Dear colleague,

At the uniform drift-region design of least resistance, a small relative error in thickness and an equal one in doping shift the breakdown voltage by equal and opposite amounts. The six problems below derive this and apply it to your 3.3~kV layer with correlated growth errors.

The premises are these. The layer is $n$-type and one-dimensional, with thickness $W$, uniform and fully ionised doping $N$, permittivity $\varepsilon$ and constant electron mobility $\mu$. It lies between a blocking junction at $x=0$ and a heavily doped contact at $x=W$, and the voltage dropped outside it is set to zero. Breakdown occurs when the field magnitude at $x=0$ reaches a fixed value $E_c$, independent of $N$ and $W$. The symbol $V$ denotes the total potential drop across the layer at that moment, and $q$ is the positive elementary charge.

\subsection*{Problem 1. The breakdown voltage}

Find $V(W,N)$ when the layer is fully depleted at breakdown, and when it is not.

\textbf{Solution.} Gauss's law makes the field magnitude fall linearly, $E(x)=E_c-qNx/\varepsilon$. Define the fractional field drop
\begin{equation}
u=\frac{qNW}{\varepsilon E_c}.
\label{u}
\end{equation}
For $u\le 1$ the field reaches the contact (punch-through), and integration over the layer gives
\begin{equation}
V=\int_0^W E\,dx=E_cW-\frac{qNW^2}{2\varepsilon}
=E_cW\left(1-\frac{u}{2}\right).
\label{V}
\end{equation}
For $u\ge 1$ the field vanishes at $x=\varepsilon E_c/(qN)\le W$, so that
\begin{equation}
V=\frac{\varepsilon E_c^2}{2qN}.
\label{Vnpt}
\end{equation}
The two expressions agree at the non-punch-through boundary $u=1$.

\subsection*{Problem 2. Two sensitivities and their difference}

Write $dV/V=S_W\,dW/W+S_N\,dN/N$ at fixed $E_c$. Find $S_W$ and $S_N$ for $u\le1$, and show that their difference does not depend on the design.

\textbf{Solution.} Differentiating (\ref{V}) with respect to each variable, the other held fixed, gives
\begin{equation}
S_W=\frac{E_cW-qNW^2/\varepsilon}{V}=\frac{2(1-u)}{2-u},
\qquad
S_N=-\frac{qNW^2}{2\varepsilon V}=-\frac{u}{2-u}.
\label{S}
\end{equation}
Subtraction yields
\begin{equation}
S_W-S_N=1.
\label{diff}
\end{equation}
This is a scaling law. If you multiply $W$ by $\lambda$ and divide $N$ by $\lambda$, the end fields stay the same while the layer stretches, so $V$ is multiplied by $\lambda$.

\subsection*{Problem 3. The least resistance}

The resistance times area of the undepleted layer is $R=W/(q\mu N)$. Minimise it at fixed $V$.

\textbf{Solution.} For $u\le1$, equation (\ref{V}) gives $N=2\varepsilon(E_cW-V)/(qW^2)$. Hence
\begin{equation}
R=\frac{W^3}{2\varepsilon\mu(E_cW-V)},
\qquad
\frac{d\ln R}{dW}=\frac{2E_cW-3V}{W(E_cW-V)}.
\label{R}
\end{equation}
The punch-through designs with $N>0$ satisfy $E_cW/2\le V<E_cW$. The derivative changes from negative to positive at
\begin{equation}
W_0=\frac{3V}{2E_c},\qquad
N_0=\frac{4\varepsilon E_c^2}{9qV},\qquad
u_0=\frac23,\qquad
R_0=\frac{W_0^3}{\varepsilon\mu V}.
\label{opt}
\end{equation}
For $V<E_cW/2$, equation (\ref{Vnpt}) fixes $N$, and $R$ grows in proportion to $W$. The minimum in (\ref{opt}) is therefore the lowest among all uniform designs under the stated premises. At the boundary $u=1$ one has $V=E_cW/2$ and $N=\varepsilon E_c^2/(2qV)$, so the resistance there is 1.19 times $R_0$.

\subsection*{Problem 4. The coefficients at the optimum and at the boundary}

Find $S_W$ and $S_N$ at the minimum without inserting $u_0$. Then find them at $u=1$.

\textbf{Solution.} Move a small step along the curve of constant $V$ through the minimum. Constant $V$ requires $S_W\,dW/W+S_N\,dN/N=0$. Stationary resistance requires $dR/R=dW/W-dN/N=0$. The two relative steps are thus equal and nonzero, which gives $S_W+S_N=0$. Together with (\ref{diff}) this fixes both coefficients:
\begin{equation}
\frac{dV}{V}=\frac12\,\frac{dW}{W}-\frac12\,\frac{dN}{N}.
\label{main}
\end{equation}
Insertion of $u_0=2/3$ into (\ref{S}) returns the same values. The stationarity condition makes the coefficients opposite, and the scaling law sets their size.

The insertion of $u_0$ into (\ref{S}) is shown here by plotting $S_W$ and $-S_N$ against $u$ for all punch-through designs; no other parameter enters. The curves cross at the design of least resistance, where both equal 1/2. At smaller $u$ the voltage is more sensitive to thickness, and at larger $u$ to doping.

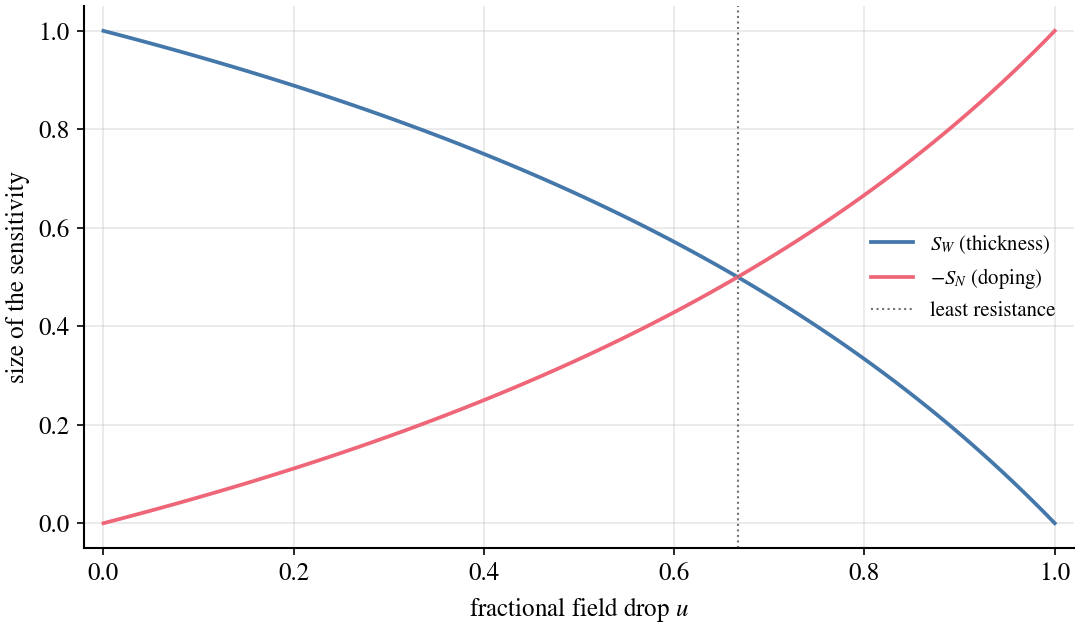

At $u=1$, equation (\ref{S}) gives $S_W=0$ and $S_N=-1$. Equation (\ref{Vnpt}) gives the same pair from the other side, so the first-order formula there holds for errors of either sign:
\begin{equation}
\frac{dV}{V}=-\frac{dN}{N}.
\label{bound}
\end{equation}

The resistance follows the voltage at the optimum. Since $dR/R=dW/W-dN/N$, equation (\ref{main}) makes $dR/R$ twice $dV/V$. The least resistance $R_0\propto V^2$ changes by the same relative amount. To first order, a layer that misses its target therefore has the least resistance for the voltage it does block.

\subsection*{Problem 5. Correlated and finite errors}

Let the relative errors $w=\delta W/W_0$ and $n=\delta N/N_0$ have zero mean, standard deviations $\sigma_w$ and $\sigma_n$, and correlation coefficient $\rho$. Find the relative spread $\sigma_V$ of the breakdown voltage to first order. Then find what remains when both errors are equal.

\textbf{Solution.} The variance of $(w-n)/2$ is
\begin{equation}
\sigma_V^2=\frac14\left(\sigma_w^2+\sigma_n^2-2\rho\,\sigma_w\sigma_n\right).
\label{var}
\end{equation}
Positive correlation narrows the voltage spread and negative correlation widens it. At the non-punch-through boundary, (\ref{bound}) gives $\sigma_V=\sigma_n$, whatever $\rho$ may be.

For finite errors, insert $W_0(1+w)$ and $N_0(1+n)$ into (\ref{V}). With $V_0$ the target voltage,
\begin{equation}
\frac{V}{V_0}=\frac32(1+w)-\frac12(1+n)(1+w)^2,
\qquad \frac23(1+w)(1+n)\le1.
\label{finite}
\end{equation}
The inequality keeps the layer in punch-through. For a common error $w=n=t$ this becomes
\begin{equation}
\frac{V}{V_0}=1-\frac32t^2-\frac12t^3 .
\label{common}
\end{equation}
The linear term has cancelled. For $t>-1$ and $t\ne0$ the remainder, $-t^2(3+t)/2$, is negative, so a common error of either sign lowers the voltage.

\subsection*{Problem 6. Your 3.3 kV layer}

Take a model layer of the 4H-SiC kind with an assumed relative permittivity of 10 and an assumed fixed critical field of 200~V/$\mu$m. Set the breakdown voltage equal to 3.3~kV, without margin. The growth errors are given as $\sigma_w=$ 4\,\% and $\sigma_n=$ 10\,\%, with $\rho=$ 0.6. Find the optimum design, its voltage and resistance spreads, and the voltage of a wafer on which both errors are one standard deviation high.

\textbf{Solution.} Equation (\ref{opt}) gives a thickness of 24.8~$\mu$m and a doping of 2.98 × 10¹⁵~cm$^{-3}$. These values belong to the model with its assumed parameters. The relative spreads below do not depend on the assumed permittivity or critical field, because neither enters (\ref{var}).

For the stated correlation, (\ref{var}) gives $\sigma_V=$ 4.12\,\%, or 136~V. Three comparisons show what the correlation and the choice of design do:
\begin{itemize}
\item With uncorrelated errors of the same size, the spread is 5.39\,\%.
\item With the sign of $\rho$ reversed, it is 6.40\,\%.
\item At the non-punch-through boundary for the same voltage, it is 10\,\% for all three correlations. That layer is 33~$\mu$m thick and doped to 3.35 × 10¹⁵~cm$^{-3}$.
\end{itemize}
The relative resistance spread at the optimum is twice $\sigma_V$, or 8.25\,\%, with the mobility held constant.

On the wafer with both errors high, the first-order formula (\ref{main}) predicts a voltage loss of 3\,\%. The finite formula (\ref{finite}) gives a loss of 3.49\,\%, and hence a breakdown voltage of 3180~V. If the thickness is high by the same amount but the doping is low by one standard deviation, the two errors add. The first-order gain is then 7\,\%, and the finite formula gives 7.33\,\%. Both wafers satisfy the punch-through condition in (\ref{finite}).

For your error budget, record thickness and doping as pairs from the same wafer. At the optimum the voltage responds to the difference of their relative errors, and the two separate standard deviations do not determine its spread without $\rho$.